# Thermal stability bound for exothermic etching of a membrane

## The balance and its conventions

**Lecturer:** Take a silicon membrane of area $A$ in an etching vapour diluted with nitrogen. The gas is at temperature $T_0$, and the membrane is at $T_0+\theta$, so $\theta$ is its temperature rise. The etch releases heat, and the nitrogen carries it away. The model is

$$C\frac{d\theta}{dt}=Q_0\exp\!\left(\frac{E\theta}{kT_0^2}\right)-G\theta .$$

Here $C>0$ is the heat capacity, $G>0$ the heat-loss conductance, $Q_0>0$ the heating power at $\theta=0$, $E>0$ the activation energy per particle and $k$ the Boltzmann constant. $C$, $G$ and $Q_0$ are held constant.

**Student:** An activated rate has $\exp(-E/kT)$ in it. Where does your exponential come from?

**Lecturer:** From the ratio of the rate at $T_0+\theta$ to the rate at $T_0$. Its exponent is

$$\frac{E}{k}\left(\frac1{T_0}-\frac1{T_0+\theta}\right)=\frac{E\theta}{kT_0(T_0+\theta)} .$$

The model replaces $T_0+\theta$ in the denominator by $T_0$. That replacement is a premise of both derivations below.

**Student:** You also gave the whole membrane one temperature. One face could be hotter than the other.

**Lecturer:** Write $G=hA$, where $h$ is the loss coefficient of both faces together, and let $\theta$ be the mean of the two face rises, weighted by their loss coefficients. In a steady state the released power per area equals $h\theta$. No more than this crosses the thickness $d$, so the faces differ by at most $h\theta d/\kappa$, with $\kappa$ the thermal conductivity. For silicon $\kappa$ = 130 W/(m K) (compiled value, Ioffe Institute, temperature not stated). With $d$ = 2000 nm and an assumed $h$ = 50 W/(m² K), the difference is at most 7.7 × 10⁻⁷ of $\theta$. Along the membrane I take uniform etching, uniform cooling and a thermally insulated rim, and I follow the uniform temperature.

**Student:** There are still five parameters on the right-hand side, counting $k$ out and $T_0$ in.

**Lecturer:** They are $Q_0$, $E$, $T_0$ and $G$, so four, and scaling leaves one. Define

$$x=\frac{E\theta}{kT_0^2},\qquad s=\frac{Gt}{C},\qquad \delta=\frac{Q_0E}{GkT_0^2}.$$

Then

$$\frac{dx}{ds}=F(x),\qquad F(x)=\delta e^{x}-x .$$

A steady state is a zero of $F$. It is stable if the temperature returns after every sufficiently small displacement, upward or downward. The claim has two parts:

- A steady state exists if and only if $\delta\le 1/e$.
- The stable steady rises fill the interval $0<\theta<\theta_c$, with $\theta_c=kT_0^2/E$.

## First derivation: the steady balance and its slope

**Lecturer:** Setting $F=0$ gives $x=\delta e^x$, so $x$ is positive. Solve for the parameter instead of the temperature:

$$\delta=g(x),\qquad g(x)=xe^{-x}.$$

The derivative is $g'(x)=(1-x)e^{-x}$. Hence $g$ rises from 0 at $x=0$ to $1/e$ at $x=1$, then falls towards 0 as $x\to\infty$. On $x>0$ it takes every value in $(0,1/e]$ and no other. This proves the first part.

**Student:** For $\delta$ below $1/e$ the curve is crossed twice. Which of the two temperatures does the membrane hold?

**Lecturer:** Displace it slightly from a steady state $x_*$. The displacement grows or decays according to the sign of

$$F'(x_*)=\delta e^{x_*}-1=x_*-1 ,$$

where the last step uses $\delta e^{x_*}=x_*$. For $x_*<1$ the displacement decays, and for $x_*>1$ it grows. The cooler state is stable and the hotter one is unstable.

**Student:** And at $x_*=1$ the slope is zero, so your test says nothing. Why not count that state as stable?

**Lecturer:** Go to second order. There $\delta=1/e$ and $F''(1)=\delta e=1$, so $F\approx (x-1)^2/2$ near $x=1$. This is positive on both sides. A membrane slightly too cold warms back to $x=1$, but one slightly too hot keeps warming. The state is stable from below only, so it fails the definition.

**Student:** Then is there a largest stable rise at all?

**Lecturer:** There is a least upper bound, and it is not attained. Every $x_*$ between 0 and 1 is the stable state for $\delta=x_*e^{-x_*}$, so stable rises come as close to $\theta_c$ as you like. In the original quantities,

$$\boxed{\frac{Q_0E}{GkT_0^2}\le\frac1e,\qquad \theta_{\text{stable}}<\frac{kT_0^2}{E}} .$$

The heating power in a steady state is $Q_0e^{x_*}$. A stable state therefore etches less than $e$ times as fast as the same membrane held at $T_0$.

## Second derivation: the time to run away

**Student:** That argument rests on finding the top of a curve. Can you get $1/e$ without maximising anything?

**Lecturer:** Yes, by asking how long the membrane takes to heat without limit. Start at $x=0$. If $F$ has no zero, it is positive everywhere, because $F(0)=\delta>0$ and $F$ is continuous. The scaled time to reach infinite $x$ is then

$$s_\infty=\int_0^\infty\frac{dx}{\delta e^x-x}
=\int_0^\infty\frac{e^{-x}}{\delta}\,\frac{dx}{1-xe^{-x}/\delta}.$$

It is finite, since the integrand is continuous and decays as $e^{-x}/\delta$. Because $F>0$, the ratio $xe^{-x}/\delta$ lies between 0 and 1, and the last fraction is the sum of a geometric series. Its terms are non-negative, so Tonelli's theorem allows integration term by term:

$$s_\infty=\sum_{n=0}^\infty\frac1{\delta^{n+1}}\int_0^\infty x^ne^{-(n+1)x}\,dx
=\sum_{m=1}^\infty\frac{(m-1)!}{(m\delta)^m}.$$

I used $\int_0^\infty x^ne^{-(n+1)x}dx=n!/(n+1)^{n+1}$ and set $m=n+1$. So if there is no steady state, this series converges.

**Student:** You need the converse too. The series might converge even when a steady state blocks the way.

**Lecturer:** Suppose a steady state exists, and let $x_1>0$ be the lowest. On $0\le x<x_1$ we have $F>0$, so the geometric series still sums to $1/F$ there. On that interval $|F'|\le 1+\delta e^{x_1}=1+x_1$, which gives

$$F(x)\le(1+x_1)(x_1-x).$$

The integral of $1/F$ up to $x_1$ is therefore infinite. All terms are non-negative, so the integral of the series over $x>0$ is infinite as well, and by Tonelli's theorem the sum over $m$ diverges. A steady state exists if and only if the sum diverges.

**Student:** Then the whole question is one convergence test.

**Lecturer:** With $b_m=(m-1)!/(m\delta)^m$,

$$\frac{b_{m+1}}{b_m}=\frac1\delta\left(\frac{m}{m+1}\right)^{m+1}\longrightarrow\frac1{e\delta}\qquad(m\to\infty).$$

For $\delta>1/e$ the limit is below 1, the sum converges, and no steady state exists. For $\delta<1/e$ the limit is above 1, the sum diverges, and a steady state exists. For $\delta=1/e$ the ratio test is silent, but $x=1$ satisfies $x=e^{x-1}$ by inspection. The first part is proved again.

**Student:** For stability you will now differentiate $F$ as before?

**Lecturer:** No, an inequality does it for displacements of finite size. Put $x=x_*+y$ with $x_*=\delta e^{x_*}$. The equation becomes

$$\frac{dy}{ds}=x_*(e^y-1)-y .$$

Use $e^y\ge1+y$, with equality only at $y=0$. Replacing $y$ by $-y$ also gives $e^y\le1/(1-y)$ for $y<1$. There are three cases.

1. Let $x_*<1$ and $y<0$. Then $dy/ds\ge(x_*-1)y>0$, so the membrane warms back.
2. Let $x_*<1$ and $0<y<1-x_*$. Then
$$\frac{dy}{ds}\le\frac{x_*y}{1-y}-y=\frac{y\,(x_*+y-1)}{1-y}<0 ,$$
so the membrane cools back.
3. Let $x_*\ge1$ and $y>0$. Then $dy/ds>(x_*-1)y\ge0$, so the membrane moves further away.

In the first two cases $y$ moves monotonically towards zero and meets no other steady state on the way, so it tends to zero. Stability holds exactly for $x_*<1$, which is $\theta<\theta_c$. Each such $x_*$ occurs, for $\delta=x_*e^{-x_*}$.

**Student:** Does this say anything that the slope did not?

**Lecturer:** It gives a safe range of starting temperatures. For $\delta<1/e$ we have $F(0)>0$ and $F(1)=e\delta-1<0$, so a steady state lies between 0 and 1. By cases 1 and 2, every start with $\theta<\theta_c$ leads to it.

## Numbers for a model etch

**Student:** Show me a membrane for which the nitrogen matters.

**Lecturer:** Let $J_0$ be the number of silicon atoms removed per area and time at $T_0$, and $q$ the heat left in the membrane per removed atom. Then $Q_0=qJ_0A$, the area cancels, and

$$\delta=\frac{qJ_0E}{hkT_0^2}.$$

Take $T_0$ = 300 K and assume $E$ = 0.25 eV, $q$ = 10 eV and $J_0$ = 2.5 × 10¹⁶ cm⁻² s⁻¹. The limiting rise is $\theta_c$ = 31.0 K. I compare the earlier $h$ with a second assumed value that stands for weaker nitrogen cooling, at the same $J_0$.

| $h$ in W/(m² K) | $\delta$ | $1/e$ | outcome |
|---|---|---|---|
| 50 | 0.258 | 0.368 | stable rise of 11.7 K |
| 25 | 0.516 | 0.368 | no steady state |

In the first row there is also an unstable steady state, at a rise of 64.9 K. In the second row the model runs away from $\theta=0$ after 4.36 times $C/G$, with $G$ taken at the weaker cooling.

**Student:** How much cooling does this etch need?

**Lecturer:** Solve $\delta\le1/e$ for $h$:

$$h\ge\frac{e\,qJ_0E}{kT_0^2},$$

which is 35.1 W/(m² K) here. Equality gives the state that is stable from below only, so a stable state needs a larger $h$. These figures belong to the model, since $E$, $q$, $J_0$ and $h$ are assumed.

The power per area, released by the etch or lost to the gas, is plotted against the rise $\theta$, with $T_0$ = 300 K, $E$ = 0.25 eV, $q$ = 10 eV and $J_0$ = 2.5 × 10¹⁶ cm⁻² s⁻¹ held fixed. The loss line for $h$ = 50 W/(m² K) cuts the heating curve twice, first at the stable state and then at the unstable one. At $h$ = 35.1 W/(m² K) the line only touches the curve, at $\theta_c$, and at $h$ = 25 W/(m² K) it stays below the curve throughout.

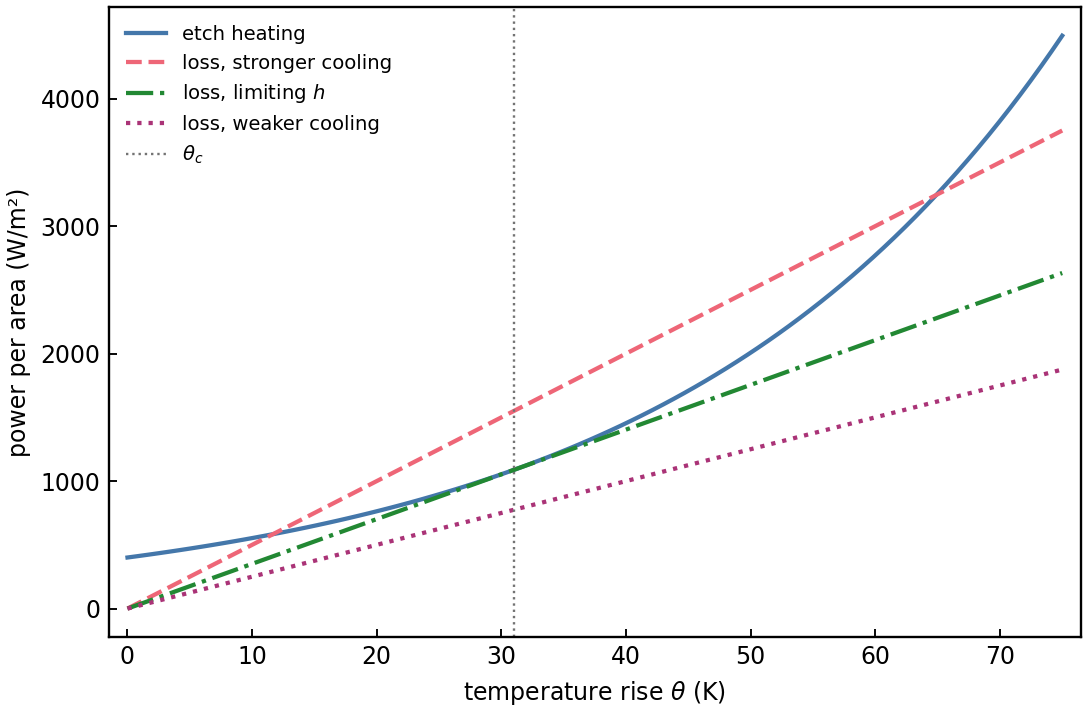

## What each route assumes

**Student:** If both routes start from the same equation, in what sense are they independent?

**Lecturer:** They share the physical premises and differ in what they ask of the equation.

**Both routes** assume one membrane temperature, a loss proportional to $\theta$, constant $G$ and $Q_0$, and the exponential heating law.

**The first route** needs only the steady balance for existence, so $C$ plays no part there. For stability it needs $C>0$ and the derivatives of $F$ at the steady state, and it treats small displacements.

**The second route** reads the integral of $1/F$ as a scaled time, which takes constant $C$; the convergence test itself uses only $F$. To establish existence this route uses the heating law at all $x\ge0$, up to infinite temperature. Its stability argument needs no derivative at the steady state and covers finite displacements.

**Student:** Then the heating law is the weak point. What if I put the full Arrhenius exponent back?

**Lecturer:** For $\theta>0$ that exponent, $E\theta/[kT_0(T_0+\theta)]$, is smaller than ours. Suppose $\delta\le1/e$, and let $\theta_1$ be the lowest steady rise of our model. At $\theta_1$ the Arrhenius heating is below the loss $G\theta_1$, while at $\theta=0$ it exceeds the loss. An Arrhenius steady state therefore lies below $\theta_1$, and a membrane started at $T_0$ stays below $\theta_1$. The bound remains sufficient.

**Student:** And is it still necessary?

**Lecturer:** No. The Arrhenius heating never exceeds $Q_0e^{E/kT_0}$, whereas the loss $G\theta$ grows without limit, so the two balance at some temperature for every $\delta$. The statement that no steady state exists for $\delta>1/e$ belongs to the exponential law.